# Shielding correction to the subtraction of sputtering

A removal step that starts on a fully modified surface sputters less bulk material than the same step on a bare surface. If the modified layer covers a fraction $e^{-t/\tau}$ of the surface after time $t$, subtracting the bare-surface control understates the synergy by

$$\Delta(t)=\frac{r\tau\left(1-e^{-t/\tau}\right)}{\mathrm{EPC}(t)},$$

where $r$ is the sputter rate of the bare surface and $\mathrm{EPC}(t)$ is the etch per cycle for a removal step of length $t$. The derivation is given for a fluorocarbon-modified SiO$_2$ surface under argon ions.

## Conventions and premises

All depths are averages over the surface and are expressed as thicknesses of unmodified oxide. Yields count SiO$_2$ formula units removed per incident ion. Synergy is a fraction of the etch per cycle, so a difference between two synergies is quoted in percentage points. The modified layer comprises the fluorocarbon film and the oxide that leaves together with it.

1. One cycle consists of a modification step and a removal step of length $t$. The modification step removes a depth $\alpha\ge 0$, both in the cycle and when run alone.
2. During removal the ion flux $\Gamma$ and the ion energy are constant. The control exposes a bare surface to the same ions for the same time.
3. Each patch of surface is either covered by the complete modified layer or bare. The covered fraction is $\theta(s)$ at time $s$ of the removal step, with $\theta(0)=1$. No modified layer forms during removal.
4. Ions striking a covered patch remove modified layer with yield $Y_m>0$ and no bulk oxide. Ions striking a bare patch remove bulk oxide with yield $Y_b>0$.
5. The complete modified layer holds $N_s$ formula units of SiO$_2$ per unit area. The bulk oxide holds $n$ formula units per unit volume.

The oxide thickness contained in the complete modified layer is therefore $d=N_s/n$.

## Step 1: Coverage during removal

At time $s$ the modified layer holds $N_s\theta$ formula units per unit area. Ions reach the covered part at the rate $\Gamma\theta$ per unit of total area, and each removes $Y_m$ formula units on average. The balance is

$$N_s\frac{d\theta}{ds}=-Y_m\Gamma\theta .$$

With $\theta(0)=1$ its solution is

$$\theta(s)=e^{-s/\tau},\qquad \tau=\frac{N_s}{Y_m\Gamma}=\frac{nd}{Y_m\Gamma}.$$

## Step 2: Bulk sputtering in the cycle and in the control

On a bare surface, $Y_b\Gamma$ formula units leave per unit area and time. Division by $n$ gives the recession rate

$$r=\frac{Y_b\Gamma}{n}.$$

The control is bare throughout, so it loses the depth

$$\beta_c=rt .$$

In the cycle, the bare fraction at time $s$ is $1-\theta(s)$. The bulk depth actually sputtered is

$$\beta=r\int_0^t\left(1-e^{-s/\tau}\right)ds
=r\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

The control exceeds the actual bulk sputtering by

$$\beta_c-\beta=r\int_0^t\theta(s)\,ds=r\tau\left(1-e^{-t/\tau}\right)>0 .$$

For $t\ll\tau$, expansion of the exponential to second order gives $\beta\simeq rt^2/(2\tau)$. Actual bulk sputtering thus begins quadratically in time, while the control begins linearly.

## Step 3: The two synergies

The usual subtraction uses the control:

$$S_c=\frac{\mathrm{EPC}-\alpha-\beta_c}{\mathrm{EPC}} .$$

The synergy corrected for shielding subtracts the sputtering that takes place in the cycle:

$$S=\frac{\mathrm{EPC}-\alpha-\beta}{\mathrm{EPC}} .$$

Both expressions contain the same $\mathrm{EPC}$ and the same $\alpha$. Their difference is

$$\Delta=S-S_c=\frac{\beta_c-\beta}{\mathrm{EPC}}
=\frac{r\tau\left(1-e^{-t/\tau}\right)}{\mathrm{EPC}(t)} .$$

This is the stated correction. It is positive, so $S_c<S$.

The product in the numerator follows from Steps 1 and 2:

$$r\tau=\frac{Y_b\Gamma}{n}\,\frac{nd}{Y_m\Gamma}=\rho d,\qquad \rho=\frac{Y_b}{Y_m}.$$

The flux cancels. The largest depth by which the control can overcount is the oxide thickness of the modified layer multiplied by the ratio of the two yields.

## Step 4: Etch per cycle and the ratio of the synergies

By the end of the removal step a fraction $1-e^{-t/\tau}$ of the modified layer has left, carrying the oxide depth $d(1-e^{-t/\tau})$. Adding the loss during modification and the actual bulk sputtering gives

$$\mathrm{EPC}(t)=\alpha+d\left(1-e^{-t/\tau}\right)
+r\left[t-\tau\left(1-e^{-t/\tau}\right)\right].$$

Insertion into the two definitions of Step 3 yields

$$S=\frac{d\left(1-e^{-t/\tau}\right)}{\mathrm{EPC}},\qquad
S_c=\frac{(d-r\tau)\left(1-e^{-t/\tau}\right)}{\mathrm{EPC}} .$$

Since $r\tau=\rho d$, division gives

$$\frac{S_c}{S}=1-\rho=1-\frac{Y_b}{Y_m}.$$

Under the five premises this ratio is independent of the step length, the flux and $\alpha$. For $Y_b<Y_m$ the corrected synergy can be recovered as $S=S_c/(1-\rho)$. For $Y_b=Y_m$ the usual subtraction returns zero, although oxide still leaves with the modified layer.

## Step 5: Dependence on the step length

For long steps, $1-e^{-t/\tau}$ tends to 1 and the overcounted depth tends to $r\tau$. The correction then has the asymptotic form

$$\Delta(t)\simeq\frac{r\tau}{\mathrm{EPC}(t)}\qquad(t\gg\tau).$$

The etch per cycle must be taken at the same step length. By Step 4 it grows as $rt$ at long times, because the uncovered bulk continues to sputter. Hence $\Delta(t)\to0$ as $t\to\infty$, even though the overcounted depth approaches a constant. Using the asymptotic form at finite $t$ overestimates $\Delta$ by the relative amount

$$\frac{1}{1-e^{-t/\tau}}-1=\frac{1}{e^{t/\tau}-1}.$$

To find where the correction is largest, set $x=t/\tau$ and $a=\alpha/d$. Dividing the numerator and denominator of $\Delta$ by $d(1-e^{-x})$ gives

$$\Delta=\frac{\rho}{1-\rho+g(x)},\qquad g(x)=\frac{a+\rho x}{1-e^{-x}} .$$

The denominator equals $\mathrm{EPC}/[d(1-e^{-x})]$ and is positive, so $\Delta$ is largest where $g$ is smallest. Differentiation gives

$$g'(x)=\frac{e^{-x}\left[\rho\left(e^x-1-x\right)-a\right]}{\left(1-e^{-x}\right)^2}.$$

The function $e^x-1-x$ rises from zero without bound for $x>0$. If $\alpha>0$, the bracket therefore changes sign once, from negative to positive, at the point $x_*$ given by

$$e^{x_*}-1-x_*=\frac{a}{\rho}=\frac{\alpha}{r\tau}.$$

This is the maximum of $\Delta$. The condition can be rewritten as $a+\rho x_*=\rho(e^{x_*}-1)$. Since $e^{x_*}-1=e^{x_*}(1-e^{-x_*})$, it follows that $g(x_*)=\rho e^{x_*}$ and

$$\Delta_{\max}=\frac{\rho}{1-\rho+\rho e^{x_*}}<\rho .$$

The inequality holds because $e^{x_*}>1$. If $\alpha=0$, the bracket is positive for every $x>0$, and $\Delta$ falls steadily from its short-step limit $\rho$. In both cases the correction at any positive step length is smaller than $Y_b/Y_m$.

## Numerical illustration: fluorocarbon layer on SiO$_2$

Consider a removal step of 20 s with argon ions of 60 eV. The following parameters are assumed for a model oxide and its fluorocarbon-modified layer; the yields are assigned to this ion energy:

- ion flux $\Gamma$: 10¹⁵ cm$^{-2}$ s$^{-1}$
- bulk density $n$: 2 × 10²² formula units per cm$^3$
- oxide thickness in the modified layer $d$: 0.5 nm
- yield of the modified layer $Y_m$: 0.2
- yield of the bare oxide $Y_b$: 0.02
- loss in the modification step $\alpha$: 0.02 nm

Step 1 gives $\tau$ = 5 s, and Step 2 gives $r$ = 0.0100 nm/s. The depths for one cycle are as follows.

| Contribution | Depth (nm) |
|---|---|
| Modification step, $\alpha$ | 0.02 |
| Oxide leaving with the modified layer | 0.491 |
| Actual bulk sputtering, $\beta$ | 0.151 |
| Etch per cycle, EPC | 0.662 |
| Bare-surface control, $\beta_c$ | 0.200 |

The control exceeds the actual bulk sputtering by 0.0491 nm. The usual subtraction gives $S_c$ = 66.8 %, whereas the corrected synergy is $S$ = 74.2 %. The shielding correction is

$\Delta$ = 7.42 percentage points.

The asymptotic form $r\tau/\mathrm{EPC}$, evaluated with the same etch per cycle, gives 7.56 percentage points. The ratio $S_c/S$ is 0.900, in agreement with $1-Y_b/Y_m$.

For these parameters the correction is largest at a step length of 3.89 s, where it amounts to 8.95 percentage points. The chosen step is longer than this, so lengthening it further reduces the correction. These values belong to the model defined by the assumed parameters.

With $\alpha$ = 0.02 nm the correction rises to a single maximum and then falls, whereas with $\alpha=0$ it falls steadily from its short-step limit $Y_b/Y_m$; at long steps the two curves nearly merge. Plotted is $\Delta$ against the step length $t$, with the ion flux, $n$, $d$ and both yields held at the values listed above.

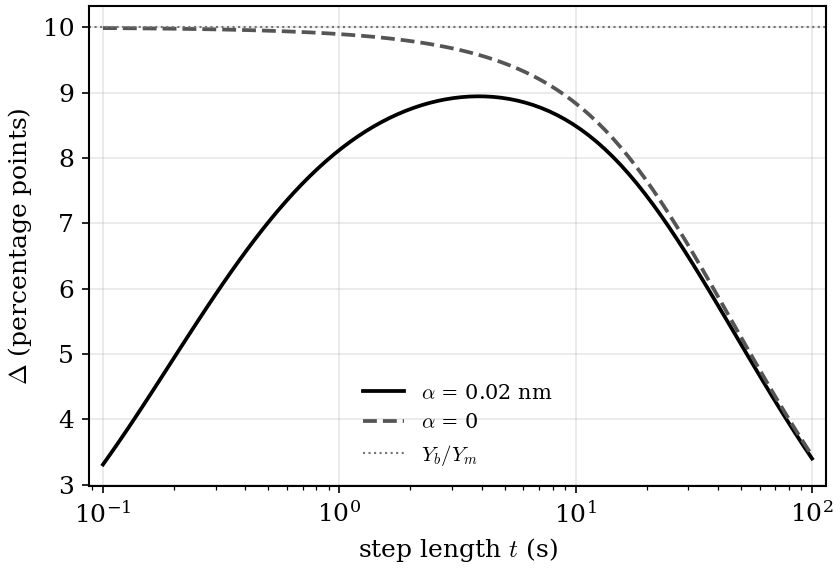

